# Choosing the arrangement and energy gap for a d⁰ bis(imide)

We sought a metal centre that carries two linear imides and keeps a covalent index of at least 1.25 per imide, a threshold set here as the design target. In an orbital model, each filled nitrogen donor combination couples to an empty metal d orbital with strength $s$ and contributes $s^2/(\delta^2+s^2)$ to the index, where $2\delta$ is the donor–acceptor energy gap. An equally shared pair counts as 1. The arrangement of the ligands and the gap are the two design variables (Figure 1).

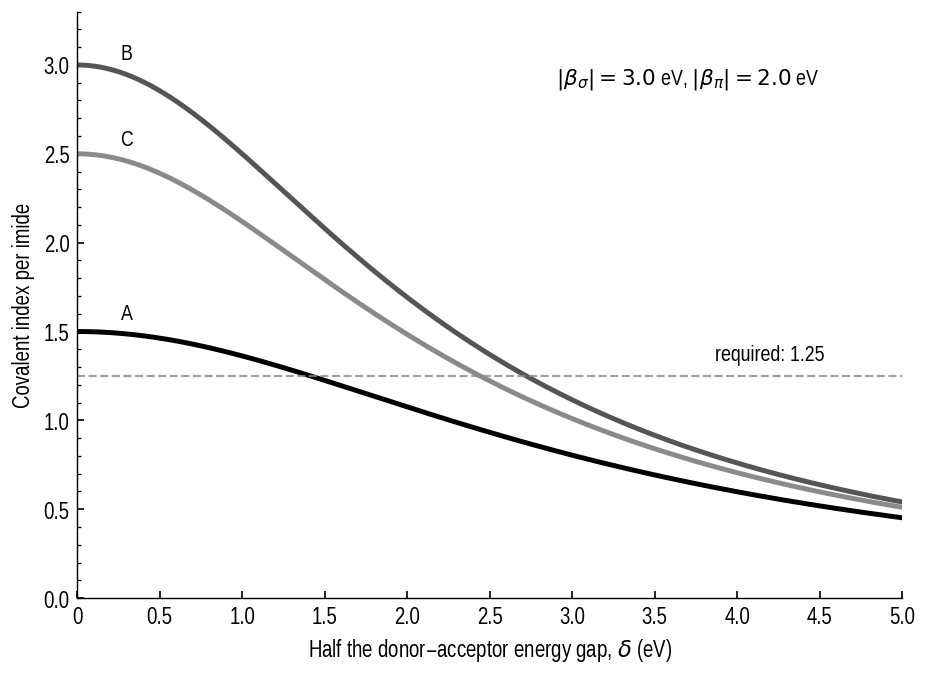

**Figure 1.** Covalent index per imide against half the donor–acceptor gap, $\delta$, for two trans imides (A), a single imide (B) and two cis imides (C). The σ and π couplings of each imide, $|\beta_\sigma|$ and $|\beta_\pi|$, are fixed at the values shown; all donor–acceptor pairs share the same $\delta$. Dashed line: design target.

The trans arrangement meets the target only up to $\delta\approx1.4$ eV, a gap of about 2.8 eV. For cis imides, the ceiling is twice the $\delta$ at which C meets the dashed line. We therefore select cis with a gap of 4.0 eV: at $\delta=2.0$ eV, C lies near 1.5, whereas A has already fallen to about 1.1. Trans imides compete for the same three d orbitals; cis imides spread their donation over five.

Removing one imide buys little further tolerance, as the short distance between the crossings of C and B shows. At a gap of 6 eV, even a single imide misses the target, so the metal–ligand energy match must be changed first. The arrangement loses leverage at large $\delta$ because the leading term of the index becomes $(|\beta_\sigma|^2+2|\beta_\pi|^2)/\delta^2$ per imide in all three cases.

These limits apply to a metal with d acceptors only. Metal s and p orbitals can supply additional acceptors, so the trans ceiling in particular should be recomputed before a real complex is excluded.